Upper bound on the image log-slope for any source and mask

QUESTION

A projection system with numerical aperture NA images a thin mask at wavelength λ. Let I(x) be the image intensity along a straight line in the wafer plane, and let 0 ≤ I(x) ≤ Imax on the whole line, with Imax > 0. Show that at every point with I > 0

  |dI/dx| / I ≤ (4πNA/λ) √(Imax/I − 1),

whatever source and mask an optimisation selects. Show that the constant cannot be lowered. Deduce the smallest dose sensitivity of an edge and the smallest distance between two intensity levels. Evaluate the results for EUV at NA = 0.33 and a threshold of 0.2 Imax.

SOLUTION

(a) Premises and conventions

Lengths are measured at wafer scale, with the magnification of the projection system divided out. Spatial frequencies are in cycles per length, and λ is the vacuum wavelength. The wafer is in vacuum.

P1. Thin mask. The mask multiplies the incident field by a function t(r) that does not depend on the direction of incidence. For a reflective mask t is the complex reflection coefficient. It is a superposition of orders,

  t(r) = Σ_k T(k) exp(2πi k·r).

The sign Σ_k stands for a sum over discrete orders (periodic layout) plus an integral over continuous ones (isolated pattern). The total of |T(k)| over any bounded region of frequency is finite.

P2. Source. The source consists of mutually incoherent points. A point s illuminates the mask with a plane wave of lateral frequency s and has weight J(s) ≥ 0. The frequencies s are bounded and the total weight is finite.

P3. Pupil. The scalar pupil function H(f) is bounded and vanishes for |f| > NA/λ. Inside this disc it may have any phase and any transmission, so defocus and aberrations are included.

Write κ = 2π · (2NA/λ) = 4πNA/λ for the angular cutoff frequency.

(b) The image is band-limited to κ

The source point s turns the mask order k into a plane wave of frequency k + s. The field in the wafer plane is therefore

  E_s(r) = Σ_k T(k) H(k + s) exp[2πi (k + s)·r].

Intensities of mutually incoherent points add:

  I(r) = Σ_s J(s) |E_s(r)|².

Multiplying out |E_s|² = E_s E_s* gives terms

  T(k) T*(k′) H(k + s) H*(k′ + s) exp[2πi (k − k′)·r].

A term is nonzero only if f = k + s and f′ = k′ + s both lie in the pupil disc. Its frequency is k − k′ = f − f′. Take the x axis along the chosen line. Then |f_x| ≤ NA/λ and |f′_x| ≤ NA/λ, so

  |f_x − f′_x| ≤ 2NA/λ.

Along the line the image is thus a superposition of exponentials exp(iqx) with |q| ≤ κ.

The total weight of this superposition is finite. Since s is bounded and k + s lies in the disc, the contributing k lie in a bounded region. By P1 their amplitudes have a finite total, and J and H are bounded as stated in P2 and P3. Hence I may be differentiated under the superposition.

The source and the mask enter through J and T. Neither can move q outside the interval from −κ to κ.

(c) An expansion for one exponential

Let 0 < α < π and −1 ≤ u ≤ 1. Define

  g(u) = exp(−iαu) (cos α + iu sin α).

At the ends of the interval

  g(1) = exp(−iα) exp(iα) = 1,
  g(−1) = exp(iα) exp(−iα) = 1.

The continuation of g with period 2 is therefore continuous. Its Fourier series is Σ c_k exp(iπku), where k now runs over all integers. With β_k = α + kπ the coefficients are

  c_k = (1/2) ∫ from −1 to 1 of (cos α + iu sin α) exp(−iβ_k u) du.

The part of the integrand that is odd in u integrates to zero. The even part gives

  c_k = ∫ from 0 to 1 of (cos α cos β_k u + u sin α sin β_k u) du.

The two elementary integrals are

  ∫ from 0 to 1 of cos βu du = sin β/β,
  ∫ from 0 to 1 of u sin βu du = sin β/β² − cos β/β.

Hence

  c_k = cos α sin β_k/β_k + sin α (sin β_k/β_k² − cos β_k/β_k).

Now sin β_k = (−1)^k sin α and cos β_k = (−1)^k cos α. The two terms in 1/β_k cancel, which leaves

  c_k = (−1)^k w_k,  w_k = sin²α/(α + kπ)² ≥ 0.

The denominators do not vanish, because 0 < α < π. The w_k fall as 1/k² and have a finite sum. A continuous periodic function with absolutely summable Fourier coefficients equals its Fourier series at every point. Multiplication by exp(iαu) then yields, for −1 ≤ u ≤ 1,

  cos α + iu sin α = Σ_k (−1)^k w_k exp(iβ_k u).  (1)

The sum of the weights follows from the series of g at u = 1. There exp(iπk) = (−1)^k, so

  1 = g(1) = Σ_k (−1)^k w_k (−1)^k = Σ_k w_k.  (2)

(d) From one exponential to the image

Set u = q/κ in (1) and multiply by exp(iqx). Since iq exp(iqx) is the derivative of exp(iqx),

  cos α exp(iqx) + (sin α/κ) d/dx exp(iqx) = Σ_k (−1)^k w_k exp[iq(x + β_k/κ)].

This holds for every |q| ≤ κ. Define the centred image

  F(x) = I(x) − Imax/2.

It is a superposition of the same exponentials, because the subtracted constant has q = 0. Its total weight is finite and Σ w_k = 1, so the sum over k and the superposition may be interchanged:

  cos α F(x) + (sin α/κ) F′(x) = Σ_k (−1)^k w_k F(x + β_k/κ).  (3)

From 0 ≤ I ≤ Imax on the whole line it follows that |F| ≤ M on the whole line, with M = Imax/2. Taking absolute values in (3) and using (2),

  |cos α F(x) + (sin α/κ) F′(x)| ≤ M Σ_k w_k = M.  (4)

The right side of (3) samples points at unlimited distance from x. Step (4) therefore uses the premise 0 ≤ I ≤ Imax on the whole line.

(e) Choice of α

Fix x and put

  ρ = √(F² + F′²/κ²).

If F′ = 0, then ρ = |F| ≤ M. If F′ ≠ 0, let ε be the sign of F′ and choose α by

  cos α = εF/ρ,  sin α = |F′|/(κρ).

The squares add to 1 and sin α > 0, so such an α exists between 0 and π. The left side of (4) becomes

  |εF²/ρ + εF′²/(κ²ρ)| = ρ.

In both cases ρ ≤ M, that is,

  F′² ≤ κ² (M² − F²).  (5)

(f) The log-slope bound

Insert F = I − Imax/2, F′ = dI/dx and M = Imax/2:

  M² − F² = (Imax/2)² − (I − Imax/2)² = I (Imax − I).

Inequality (5) then reads

  |dI/dx| ≤ κ √[I (Imax − I)].  (6)

Where I > 0, division by I gives

  |dI/dx| / I ≤ κ √(Imax/I − 1) = (4πNA/λ) √(Imax/I − 1).  (7)

This is the required result. At a threshold I = τ Imax with 0 < τ ≤ 1 it becomes

  |d ln I/dx| ≤ (4πNA/λ) √(1/τ − 1).  (8)

Every source and mask that satisfy P1 to P3 obey (8), so every iterate and every end point of an optimisation over them obeys it. A change of dose multiplies I and Imax by the same factor and leaves (7) unchanged. The x axis may be laid along the normal of a printed contour, so the bound also holds for the slope across an edge of a two-dimensional pattern.

(g) The constant cannot be lowered

Take one source point at s = 0, a pupil with H = 1 on the closed disc |f| ≤ NA/λ, and the mask

  t(x) = cos(2πNA x/λ).

This mask has |t| ≤ 1 and two orders, at the frequencies +NA/λ and −NA/λ. Both lie on the edge of the pupil and are transmitted. Since 2πNA/λ = κ/2, the image is

  I(x) = Imax cos²(κx/2).

Its derivative is

  dI/dx = −κ Imax cos(κx/2) sin(κx/2).

On the other side,

  I (Imax − I) = Imax² cos²(κx/2) sin²(κx/2).

Hence |dI/dx| = κ √[I (Imax − I)] at every x. Equality holds in (6) everywhere, and in (8) at every threshold 0 < τ < 1. A smaller constant in place of 4πNA/λ would contradict this image.

(h) Smallest dose sensitivity of an edge

Let an edge lie where the product of relative dose D and intensity I(x) equals a fixed value. At the nominal dose D = 1 this is the point with I = τ Imax, and let dI/dx ≠ 0 there. Differentiating ln D + ln I(x) = constant gives

  d ln D + (d ln I/dx) dx = 0,

so that |dx/d ln D| = 1/|d ln I/dx|. With (8), for 0 < τ < 1,

  |dx/d ln D| ≥ λ / [4πNA √(1/τ − 1)].  (9)

To first order, a relative dose change δ moves the edge by at least δ times the right side of (9).

(i) Smallest distance between two intensity levels

Let the image take the values τ₁Imax and τ₂Imax at two points of the line, with 0 ≤ τ₁ < τ₂ ≤ 1. Reverse the x axis if necessary, so that the lower value comes first. Let a be the last point before the second point at which I = τ₁Imax, and let b be the first point after a at which I = τ₂Imax. By continuity I lies strictly between the two levels for a < x < b. There the angle

  θ(x) = arcsin √(I/Imax)

lies strictly between 0 and π/2 and is differentiable. From I = Imax sin²θ,

  dI/dx = 2 Imax sin θ cos θ dθ/dx,
  √[I (Imax − I)] = Imax sin θ cos θ.

Inequality (6) reduces to |dθ/dx| ≤ κ/2. The mean value theorem on the interval from a to b gives θ(b) − θ(a) ≤ κ(b − a)/2. The original two points are at least b − a apart, so their distance d satisfies

  d ≥ (2/κ) (arcsin √τ₂ − arcsin √τ₁).  (10)

(j) Numerical illustration: EUV

Given: λ = 13.5 nm, NA = 0.33, τ = 0.2, and a relative dose change δ = 1 percent.

Angular cutoff:
  κ = 4πNA/λ = 0.307 nm⁻¹.

Threshold factor:
  √(1/τ − 1) = 2.

Largest log-slope at the threshold, from (8):
  |d ln I/dx| ≤ 0.614 nm⁻¹.

Smallest first-order edge displacement for the dose change δ, from (9):
  |Δx| ≥ 0.0163 nm.

Smallest distance from a threshold point to a point with I = Imax, from (10) with τ₁ = τ and τ₂ = 1:
  d ≥ 7.21 nm.

The two-beam image of part (g) attains all three limits. Its period is λ/(2NA) = 20.5 nm.

How large a log-slope can any source and mask give at a chosen threshold? The curve shows the limit (8) against τ for λ = 13.5 nm and NA = 0.33, with the threshold τ = 0.2 marked. The limit falls steadily as the threshold rises, and it reaches zero at τ = 1.

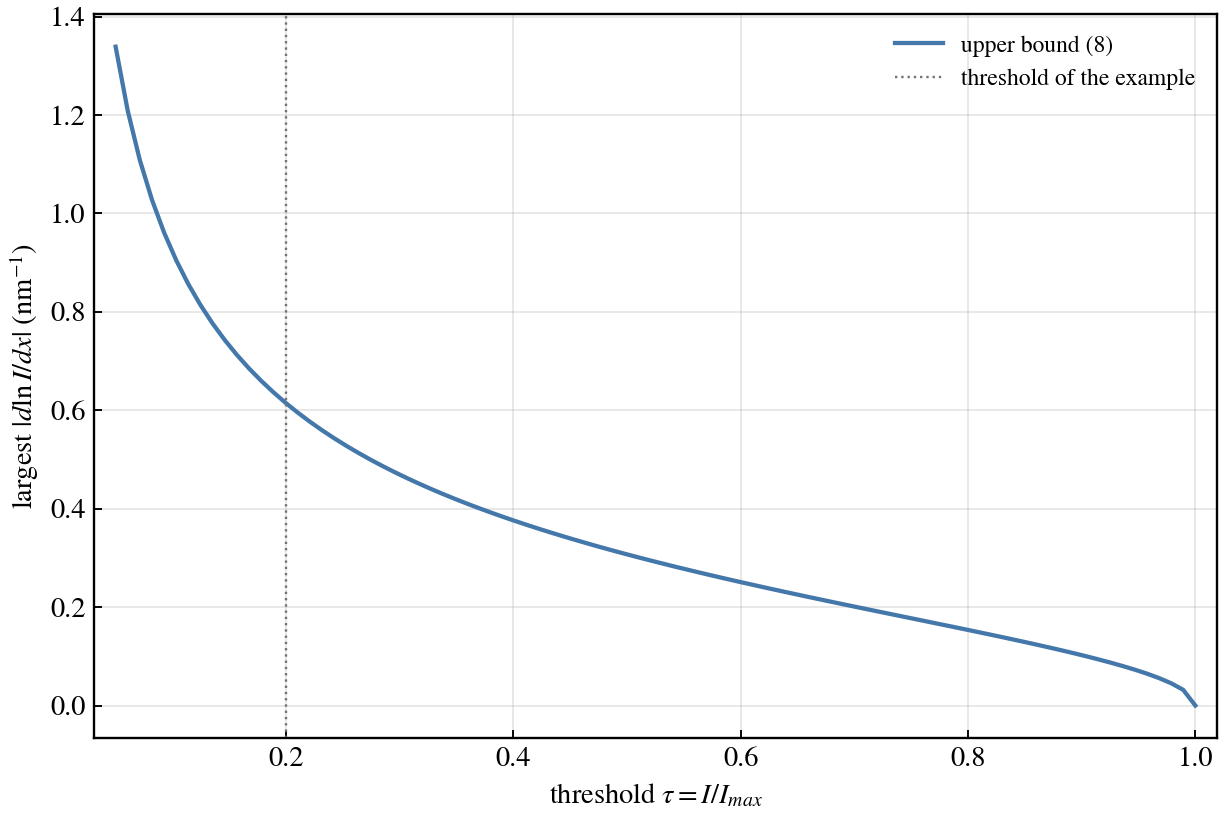

